# Bounds on growth in an isolated circular window

## The problem and the claim

**Premises.** A circular window of radius $a$ is opened in a mask that covers the rest of the plane $z=0$. Gas at rest and at uniform temperature fills the half-space $z>0$. One dilute precursor, of number density $C$, diffuses as a continuum with constant coefficient $D$, and $C$ tends to $C_0$ far from the window. The state is steady and the surface is flat: mask and deposit are given zero height. The mask neither consumes the precursor nor carries it along its surface. In the window the precursor is consumed irreversibly at the rate $kC$ per unit area, with constant $k>0$. Each molecule consumed leaves one atom in a solid of atomic density $N$.

**Which rate is bounded.** The local growth rate $kC/N$ varies across the window, and $G$ denotes its average over the area. With angle brackets for that average, define

$$\eta=\frac{GN}{kC_0}=\frac{\langle C\rangle}{C_0},\qquad \kappa=\frac{ka}{D}.$$

The claim is that for every $\kappa>0$

$$\frac{1}{1+\dfrac{8\kappa}{3\pi}}\;\le\;\eta\;\le\;\frac{1}{1+\dfrac{\pi\kappa}{4}}.\tag{1}$$

**Scaling and signs.** Measure lengths in units of $a$. Let $\rho$ be the distance from the axis and $\Delta$ the unit disc, of area $\pi$. Write $c=C/C_0$ for the concentration and $u=1-c$ for the depletion. The flux towards the surface is $+D\,\partial C/\partial z$ in the unscaled variables, so the scaled problem is

$$\nabla^2u=0\quad(z>0),\qquad -\partial_z u\big|_{z=0}=\begin{cases}\kappa(1-u),&\rho<1,\\ 0,&\rho>1.\end{cases}\tag{2}$$

**What counts as a solution.** The boundary condition jumps at the rim, so the behaviour there has to be specified. We take $u$ to be continuous up to the plane, rim included, with finite $\int|\nabla u|^2dV$ and no line source on the rim. At large distance $R$ it falls as $1/R$ and its gradient as $1/R^2$.

## First derivation: quadratic estimates in the gas volume

**The identity behind both bounds.** Call a function $v$ admissible if it has the continuity, the finite gradient integral and the decay just stated. Apply Green's first identity to $u$ and $v$. The outward normal on the plane is $-\hat{\mathbf z}$, and the contribution of a large hemisphere vanishes as $1/R$. By (2),

$$\int\nabla u\cdot\nabla v\,dV=\kappa\int_\Delta(1-u)\,v\,dA.\tag{3}$$

**Why a quadratic quantity measures the growth rate.** Define

$$E[v]=\int|\nabla v|^2dV+\kappa\int_\Delta(1-v)^2dA.$$

Putting $v=u$ in (3) converts the volume term of $E[u]$ into a surface term, and the two surface terms combine:

$$E[u]=\kappa\int_\Delta\left[(1-u)u+(1-u)^2\right]dA=\kappa\int_\Delta(1-u)\,dA=\pi\kappa\eta.\tag{4}$$

A bound on $E[u]$ is therefore a bound on $\eta$.

**Why every trial field errs upwards.** Write an admissible $v$ as $u+h$. The terms of $E[u+h]$ linear in $h$ are twice the difference of the two sides of (3), with $h$ in place of $v$, and they cancel. What remains is

$$E[v]=\pi\kappa\eta+\int|\nabla h|^2dV+\kappa\int_\Delta h^2dA\;\ge\;\pi\kappa\eta.\tag{5}$$

This is Dirichlet's principle for the problem. The trial field need not obey the boundary condition in (2). The solution is also unique: two solutions would each minimise $E$, so their difference $h$ would have zero gradient, and it vanishes at infinity.

**A trial field that is uniform on the window.** Introduce oblate spheroidal coordinates by

$$\rho=\sqrt{(1+\xi^2)(1-\mu^2)},\qquad z=\xi\mu,\qquad \xi\ge0,\quad 0\le\mu\le1.$$

The window is the surface $\xi=0$. The squared scale factor of $\xi$ is $(\xi^2+\mu^2)/(1+\xi^2)$, and the volume element is $(\xi^2+\mu^2)\,d\xi\,d\mu\,d\varphi$, with $\varphi$ the azimuth. For a function of $\xi$ alone the factor $\xi^2+\mu^2$ cancels from the gradient integral. Choose $v_0=1-(2/\pi)\arctan\xi$, which equals 1 on the window and decays as $1/R$. Then

$$S\equiv\int|\nabla v_0|^2dV=2\pi\int_0^\infty(1+\xi^2)\left(\frac{dv_0}{d\xi}\right)^2d\xi=\frac{8}{\pi}\int_0^\infty\frac{d\xi}{1+\xi^2}=4.\tag{6}$$

**The amplitude is still free.** For $v=bv_0$,

$$E[bv_0]=4b^2+\pi\kappa(1-b)^2.$$

The minimum lies at $b=\pi\kappa/(4+\pi\kappa)$ and has the value $4\pi\kappa/(4+\pi\kappa)$. Inserting it in (5) and dividing by $\pi\kappa$ gives

$$\eta\le\frac{4}{4+\pi\kappa}=\frac{1}{1+\pi\kappa/4},$$

the upper bound in (1).

**The other side needs a trial flux.** Inequality (5) runs in one direction, whatever $v$ is chosen. For the lower bound, prescribe a uniform flux through the window in place of a uniform concentration. With Bessel functions $J_n$, the field

$$w(\rho,z)=\int_0^\infty J_1(q)\,J_0(q\rho)\,e^{-qz}\,\frac{dq}{q}$$

is harmonic for $z>0$, since each $J_0(q\rho)e^{-qz}$ is. The Hankel transform of the unit step on the disc is $\int_0^1J_0(q\rho)\,\rho\,d\rho=J_1(q)/q$. By the inversion theorem, $-\partial_zw$ on the plane equals 1 in the window and 0 on the mask. Green's identity then gives, for admissible $v$,

$$\int\nabla w\cdot\nabla v\,dV=\int_\Delta v\,dA.\tag{7}$$

Put $v=w$ and use the same transform once more:

$$U\equiv\int|\nabla w|^2dV=2\pi\int_0^\infty\frac{J_1(q)^2}{q^2}\,dq=2\pi\cdot\frac{4}{3\pi}=\frac83.\tag{8}$$

The last integral is a case of the Weber–Schafheitlin formula.

**How the unknown field drops out.** Split the area of the window as $\pi=\int_\Delta u\,dA+\int_\Delta(1-u)\,dA$, and apply (7) to the first part:

$$\pi=\int\nabla w\cdot\nabla u\,dV+\int_\Delta\frac{1}{\sqrt\kappa}\cdot\sqrt\kappa\,(1-u)\,dA.$$

The right side is a scalar product of two pairs, each made of a vector field in the gas and a function on the disc. The squared norm of the pair $(\nabla w,\,1/\sqrt\kappa)$ is $U+\pi/\kappa$. That of the pair $(\nabla u,\,\sqrt\kappa\,(1-u))$ is $E[u]$. The Cauchy–Schwarz inequality and (4) give

$$\pi^2\le\left(U+\frac{\pi}{\kappa}\right)\pi\kappa\eta.\tag{9}$$

With $U=8/3$ this reads $\eta\ge1/[1+8\kappa/(3\pi)]$, which completes the first derivation.

## Second derivation: ordering and reciprocity on the disc

**Where the factor 2 comes from.** Start again from (2), and extend $c$ to $z<0$ as an even function. Its normal derivative then jumps by $2\kappa c$ across the window and is continuous across the mask. With $\chi$ equal to 1 on the disc and 0 elsewhere in the plane, the equation in all space is

$$\nabla^2c=2\kappa\,\chi\,c\,\delta(z),\qquad c\to1\text{ at infinity}.\tag{10}$$

Let $f(\rho)$ be the value of $c$ on the window, so that $\eta=\langle f\rangle$. The free-space Green function $1/(4\pi R)$, multiplied by the doubled source, turns (10) into

$$1-f=\kappa\,Kf,\qquad (Kg)(\mathbf x)=\frac{1}{2\pi}\int_\Delta\frac{g(\mathbf x')}{|\mathbf x-\mathbf x'|}\,dA'.\tag{11}$$

The kernel is symmetric and positive. For non-negative functions the order of integration may be exchanged, which gives the reciprocity relation $\langle g\,Kf\rangle=\langle f\,Kg\rangle$.

**The concentration cannot be negative.** The minimum principle states that a continuous function with $\nabla^2\le0$ in an open set, in the sense of distributions, is non-negative there if it vanishes on the boundary of the set and, for an unbounded set, at infinity. Suppose that $c<0$ somewhere. The set where this holds is bounded, $c$ vanishes on its boundary, and (10) gives $\nabla^2c\le0$ inside it. The principle contradicts the supposition, so $c\ge0$. The rim needs no separate treatment, because after the even extension its points are interior points.

The same argument, applied to the difference of two solutions with either sign, shows that they coincide. A rotated solution is again a solution, so $f$ is indeed a function of $\rho$.

**The concentration rises from centre to rim.** Take Cartesian coordinates $x,y$ in the plane and a mirror at $x=t$, with $t>0$. A star denotes the value at the image point $(2t-x,y,z)$. In the region $x>t$ consider $\Phi=c-c^*$, which vanishes on the mirror and at infinity. Subtracting from (10) its mirror image gives

$$\nabla^2\Phi=2\kappa\,\delta(z)\left[\chi\,\Phi-(\chi^*-\chi)\,c^*\right].\tag{12}$$

For $x>t>0$ we have $|2t-x|<x$. The image of a point of the window is thus nearer the axis and also lies in the window, so $\chi^*\ge\chi$. Since $c^*\ge0$, the bracket in (12) is non-positive wherever $\Phi<0$. The minimum principle excludes such a region, and $\Phi\ge0$.

Now choose two radii $\rho_1<\rho_2$ in the window, set $t=(\rho_1+\rho_2)/2$, and evaluate $\Phi$ at $(\rho_2,0,0)$. The result is

$$f(\rho_2)\ge f(\rho_1).\tag{13}$$

The local growth rate does not decrease outwards.

**What ordering does to an average.** For two functions $g_1,g_2$ on the disc, one bounded and the other integrable,

$$\langle g_1g_2\rangle-\langle g_1\rangle\langle g_2\rangle=\frac{1}{2\pi^2}\int_\Delta\!\int_\Delta[g_1(\mathbf x)-g_1(\mathbf x')]\,[g_2(\mathbf x)-g_2(\mathbf x')]\,dA\,dA'.\tag{14}$$

If both are non-decreasing in $\rho$, the integrand is non-negative. If one is non-decreasing and the other non-increasing, it is non-positive. This is Chebyshev's integral inequality. To use it we need one weight of each kind whose relation to $K$ is known.

**Chords remove the singularity of the kernel.** Through a point at radius $\rho<1$ draw the line at angle $\theta$ to the radial direction, $0\le\theta<\pi$, and let $s$ be the signed distance along it. The area element $|s|\,ds\,d\theta$ cancels the denominator $|s|$ in (11). A point on the line has radius $\rho'$, where

$$1-\rho'^2=\ell^2-(s+\rho\cos\theta)^2,\qquad \ell=\sqrt{1-\rho^2\sin^2\theta}.$$

The chord has length $2\ell$, and $Kg$ is $1/(2\pi)$ times the integral over $\theta$ of the integral of $g$ along the chord.

**The falling weight.** For $g=1$,

$$\psi(\rho)\equiv K1=\frac{2}{\pi}\int_0^{\pi/2}\sqrt{1-\rho^2\sin^2\theta}\;d\theta,$$

which decreases from $\psi(0)=1$ as $\rho$ grows. In its average $2\int_0^1\psi\,\rho\,d\rho$, do the radial integral first. It gives $(1-\cos^3\theta)/(3\sin^2\theta)$, and after cancelling the factor $1-\cos\theta$,

$$\langle\psi\rangle=\frac{4}{3\pi}\int_0^{\pi/2}\left(\cos\theta+\frac{1}{1+\cos\theta}\right)d\theta=\frac{8}{3\pi}.\tag{15}$$

**The rising weight.** Take $\sigma=(1-\rho^2)^{-1/2}$. With $s'=s+\rho\cos\theta$, its integral along any chord is $\int_{-\ell}^{\ell}ds'/\sqrt{\ell^2-s'^2}=\pi$. Hence, throughout the window,

$$K\sigma=\frac{\pi}{2},\qquad\text{and}\qquad\langle\sigma\rangle=2\int_0^1\frac{\rho\,d\rho}{\sqrt{1-\rho^2}}=2.\tag{16}$$

**Two averages of one equation.** Average (11) over the disc and use reciprocity. Since $f$ rises and $\psi$ falls, (14) and (15) give

$$1-\eta=\kappa\langle\psi f\rangle\le\frac{8\kappa}{3\pi}\,\eta.\tag{17}$$

Solving for $\eta$ yields the lower bound in (1).

Next multiply (11) by $\sigma$ before averaging. Reciprocity and (16) give $2-\langle\sigma f\rangle=\pi\kappa\eta/2$. Since $f$ and $\sigma$ both rise, $\langle\sigma f\rangle\ge2\eta$, and so

$$1-\eta\ge\frac{\pi\kappa}{4}\,\eta.\tag{18}$$

This is the upper bound in (1), and the second derivation is complete.

## What each route assumes

**Common ground.** Both routes rest on the premises that led to (2): steady diffusion with constant $D$ in a gas at rest, a flat inert mask, a single window and uniform kinetics. Both use $k>0$. In the first route this makes the surface terms of (5) and (9) non-negative, and in the second it fixes the sign in (10) and (12). Neither restricts the size of $\kappa$.

**The first route uses the linear rate law and leaves the shape free.** Linearity makes $E$ quadratic and gives (4). The finite gradient integral makes the norms in (9) exist. The circle enters through the area and the two numbers $S$ and $U$. Take any bounded window of scaled area $A$, with $a$ now a reference length, for which admissible fields $v_0$ and $w$ exist. The same steps give

$$\frac{1}{1+\kappa U/A}\le\eta\le\frac{1}{1+\kappa A/S}.$$

No information on the profile across the window is used.

**The second route uses the shape and leaves the rate law free.** It needs continuity of $c$ for the minimum principle. It needs the circle for $\chi^*\ge\chi$ and for ordering $f$, $\psi$ and $\sigma$ by the one variable $\rho$. It uses no gradient integral.

Replace $\kappa c$ by any continuous, non-negative, non-decreasing scaled consumption rate $j(c)$, and suppose a continuous solution exists. The factor $\kappa[\dots]$ in (12) becomes $\chi\,(j-j^*)-(\chi^*-\chi)\,j^*$, again non-positive where $\Phi<0$. Thus $f$ and $j(f)$ both rise outwards. The two averages of $1-f=Kj$ then place $1-\langle f\rangle$ between $(\pi/4)\langle j\rangle$ and $8\langle j\rangle/(3\pi)$. As $\langle j\rangle=aGN/(DC_0)$,

$$\frac{\pi}{4}\,\frac{aGN}{D}\le C_0-\langle C\rangle\le\frac{8}{3\pi}\,\frac{aGN}{D}.$$

First-order kinetics is needed for the last step from here to (1), the substitution $\langle C\rangle=GN/k$.

## How much the bounds determine

**The width of the bracket.** The ratio of the upper to the lower bound increases with $\kappa$, from 1 towards $32/(3\pi^2)$. For every $\kappa$ the upper bound therefore exceeds the lower by less than 8.1 %.

**Neither constant can be improved.** From (11) and $f\ge0$ follow $f\le1$ and then $1-f\le\kappa\psi\le\kappa$. The equality in (17) thus gives $(1-\eta)/\kappa\to8/(3\pi)$ as $\kappa\to0$, so no smaller constant can stand in the lower bound.

For the other end, repeat the step to (9) with the flux density $g=\min(\sigma,L)$ in place of 1, where $L$ is a constant. This gives $\langle g\rangle^2\le(\kappa\langle gKg\rangle+\langle g^2\rangle)\,\eta$. Because $g\le\sigma$, we have $\langle gKg\rangle\le(\pi/2)\langle g\rangle$. The lower limit of $\kappa\eta$ as $\kappa\to\infty$ is then at least $2\langle g\rangle/\pi$, which tends to $4/\pi$ as $L$ grows. No larger constant can stand in the upper bound.

**Silicon from dichlorosilane.** Take an isolated oxide window of radius 100 µm at 900 °C, with SiH₂Cl₂ as the single precursor. The following are assumed parameters of a model, and the results belong to that model: $D$ = 5 cm²/s, $k$ = 5 cm/s, a far partial pressure $p$ = 50 Pa, and $N$ = 5 × 10²² cm⁻³.

The ideal gas law gives $C_0=p/(k_BT)$ = 3.09 × 10¹⁵ cm⁻³. Without depletion the rate would be $kC_0/N$ = 3.087 nm/s. With $\kappa$ = 0.010, inequality (1) places $G$ between 3.061 and 3.063 nm/s. Diffusion lowers the mean rate by at least 0.779 % and at most 0.842 %.

For the same parameters, $\eta$ exceeds 1/2 at radii below $3\pi D/(8k)$ = 11.8 mm, and is less than 1/2 at radii above $4D/(\pi k)$ = 12.7 mm.

**A direct solution for comparison.** Expand $f=\sum_{n=0}^{M-1}f_nP_n(1-2\rho^2)$ in Legendre polynomials and project (11) on the same functions. Their Hankel transforms on the disc are $J_{2n+1}(q)/q$, and $K$ divides a transform by $q$. The equations become

$$\sum_{n=0}^{M-1}\left(\frac{\delta_{mn}}{2n+1}+\kappa K_{mn}\right)f_n=\delta_{m0},$$

where, by the Weber–Schafheitlin formula,

$$K_{mn}=2\int_0^\infty\frac{J_{2m+1}(q)J_{2n+1}(q)}{q^2}\,dq=\frac{8\,(-1)^{m+n}}{\pi\,[1-4(m-n)^2]\,(2m+2n+1)(2m+2n+3)}.$$

The mean is $\eta=f_0$, and $M=1$ reproduces the lower bound. The table uses $M=16$; the values for $M=8$ agree with these to one part in ten thousand. Its first row is the model window, and each computed value lies within the bracket (1).

To see where the direct solution lies within the bracket, we plot the percentage by which it and the upper bound exceed the lower bound, for the four tabulated values of $\kappa$ and for $\kappa$ = 10000. The bracket widens with $\kappa$, but its width stays below 8.1 %. The computed values follow the lower bound at small $\kappa$ and approach the upper bound at large $\kappa$, as expected if neither constant can be improved.

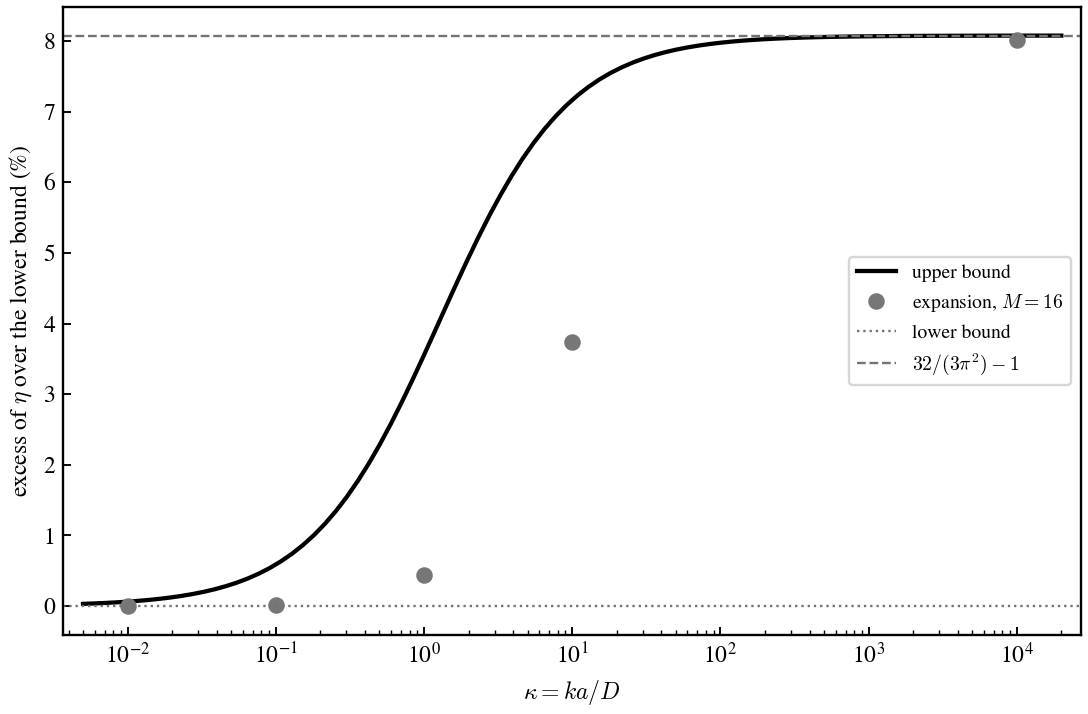

| $\kappa$ | Lower bound | $\eta$ from the expansion | Upper bound |
|---|---|---|---|
| 0.010 | 0.9916 | 0.9916 | 0.9922 |
| 0.1 | 0.9218 | 0.9218 | 0.9272 |
| 1 | 0.5409 | 0.5433 | 0.5601 |
| 10 | 0.1054 | 0.1093 | 0.1129 |